# Finite distance and the peaking factor of a tube source

**Result.** A straight tube (radius $a$, length $L$, area $A=\pi a^2$) fed by an equilibrium gas has the far-field axial intensity of a thin aperture of area $A$. Its total flow is $W$ times that of the aperture, with $W$ the transmission probability. Axial intensity per unit total flow is therefore larger by the peaking factor $1/W$.

**Assumption examined.** The receiver is infinitely far away. Here it sits on the axis at a finite distance $D$ from the exit plane.

**Premises kept**
- Steady state; Ga vapour in equilibrium at the entrance plane, with one-sided flux $J_0$ (atoms per area and time).
- No collisions between atoms, in the tube or beyond it.
- The wall re-emits every arriving atom with a cosine distribution.
- Nothing returns from the chamber into the tube.

## Where the assumption enters

Let the radiance be the number of atoms per time, projected area and solid angle. It is conserved along a straight, collisionless path.

- Entrance plane: radiance $J_0/\pi$.
- Wall at depth $z$ from the entrance: radiance $w(z)J_0/\pi$, where $wJ_0$ is the local arrival rate per area, equal to the emission rate.

Trace lines of sight backwards from the receiver through the exit. For $D\to\infty$ they become parallel to the axis and end on the entrance plane. The axial intensity is then

$$I_0=\frac{J_0}{\pi}A=J_0a^2,$$

as for the thin aperture. With total flow $\dot N=WJ_0A$, the peaking factor is $\pi I_0/\dot N=1/W$.

At finite $D$ the lines diverge. Those steeper than $\arctan[a/(D+L)]$ end on the wall, where the radiance is $wJ_0/\pi$ instead of $J_0/\pi$.

## Flux at finite distance

A coaxial disc of radius $a$ at distance $u$ fills the projected solid angle

$$\int\cos\theta\,d\Omega=\frac{\pi a^2}{a^2+u^2}.$$

A wall ring between $z$ and $z+dz$ fills the difference between two such discs. With $u=D+L-z$, the flux on a small surface normal to the axis is

$$\Phi(D)=J_0\left[\frac{a^2}{a^2+(D+L)^2}+\int_0^L w(z)\,\frac{2a^2u}{(a^2+u^2)^2}\,dz\right].$$

Define the apparent intensity as $D^2\Phi$. Expand in $1/D$ at fixed $a$ and $L$:

$$\frac{D^2\Phi}{I_0}=1-\frac{2L}{D}+\frac{2}{D}\int_0^L w\,dz+O(D^{-2}).$$

The second term is the lost view of the entrance. The third is the wall that replaces it.

## The mean wall flux is one half

Use $x=z/a$ and $\ell=L/a$, and write $w$ as a function of $x$. The wall balance is

$$w(x)=g(x)+\int_0^\ell k(|x-y|)\,w(y)\,dy.$$

Here $g(x)$ is the direct contribution of the entrance, and $k$ is the wall-to-wall transfer probability per unit scaled length.

1. By reciprocity, $g(x)$ is also the probability that an atom emitted at $x$ leaves directly through the entrance. For the exit it is $g(\ell-x)$.
2. Each emitted atom next reaches the entrance, the exit or the wall:
$$g(x)+g(\ell-x)+\int_0^\ell k(|x-y|)\,dy=1.$$
3. Add the wall balances at $x$ and $\ell-x$. The sum $v(x)=w(x)+w(\ell-x)$ obeys
$$v(x)=g(x)+g(\ell-x)+\int_0^\ell k(|x-y|)\,v(y)\,dy.$$
4. By step 2, $v=1$ is a solution. It is the only bounded one, because $\int k\,dy$ stays below a bound smaller than 1 on the finite tube.

Hence $\int_0^L w\,dz=L/2$, whatever the detailed profile.

## First correction

$$\boxed{\frac{D^2\Phi}{I_0}=1-\frac{L}{D}+O(D^{-2})}$$

The total flow does not depend on $D$, so the apparent peaking factor is

$$\kappa(D)=\frac{\pi D^2\Phi}{\dot N}=\frac1W\left(1-\frac LD\right)+O(D^{-2}).$$

- For a thin aperture $D^2\Phi/I_0=D^2/(D^2+a^2)$, which has no term in $1/D$. The correction belongs to the tube.
- Since $(1+L/2D)^2(1-L/D)=1+O(D^{-2})$, measuring distance from the tube's midplane removes the first-order term.

## Size for the Ga cell

Given: $L/a=$ 4. Assumed for the model cell: $a=$ 5 mm and $D=$ 200 mm. Then $L=$ 20 mm.

**Transmission.** For cosine emission, the fraction passing directly between equal coaxial discs at scaled separation $s$ is

$$F(s)=1+\frac{s^2}{2}-\frac{s}{2}\sqrt{s^2+4}.$$

Atoms that pass the section at $s$ but miss the one at $s+ds$ strike the wall between them. This gives $g=-F'/2$ and $k=-g'=F''/2$. Adding direct and wall-emitted atoms at the exit,

$$W=F(\ell)+2\int_0^\ell w(x)\,g(\ell-x)\,dx.$$

Solve the wall balance with $w$ constant on each of 60 equal rings, averaging the balance over each ring. The result is $W=$ 0.357, so the far-field peaking factor is $1/W=$ 2.80.

**Correction.** To first order the apparent axial intensity changes by −10 %. Inserting the solved $w$ into the full expression for $\Phi$ gives −9.01 %. The apparent peaking factor is then 2.55 instead of 2.80.

| $D$ (mm) | $1-L/D$ | full $D^2\Phi/I_0$ | full $(D+L/2)^2\Phi/I_0$ |
|---|---|---|---|
| 200 | 0.900 | 0.910 | 1.0032 |
| 400 | 0.950 | 0.953 | 1.0008 |
| 600 | 0.967 | 0.968 | 1.0004 |

In all three rows the first-order formula overstates the loss, and the midplane distance brings the apparent intensity closer to $I_0$.

The first-order correction $1-L/D$ is plotted against $D$ with the full results of the table, for $a=$ 5 mm and $L=$ 20 mm. The points for $D^2\Phi/I_0$ lie slightly above the curve and approach it as $D$ grows. With the distance measured from the midplane, the points lie almost on the far-field limit.

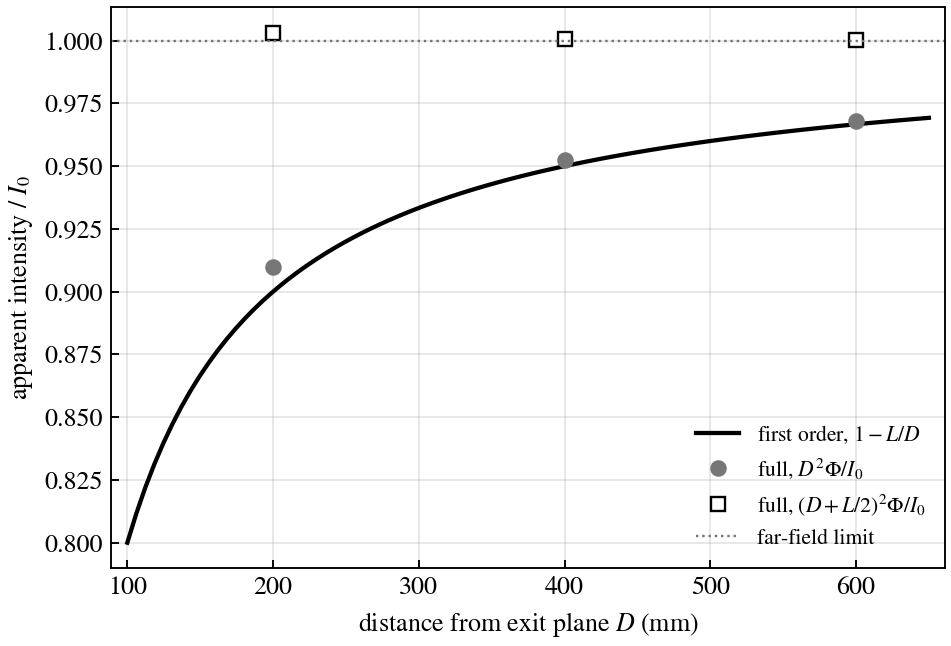

**Consequence.** At fixed total Ga flow, the axial flux at the model receiver is 2.55 times the far-field estimate $\dot N/(\pi D^2)$ for a thin aperture. Using $1/W$ with $D$ measured from the exit plane overestimates this flux by 9.90 %.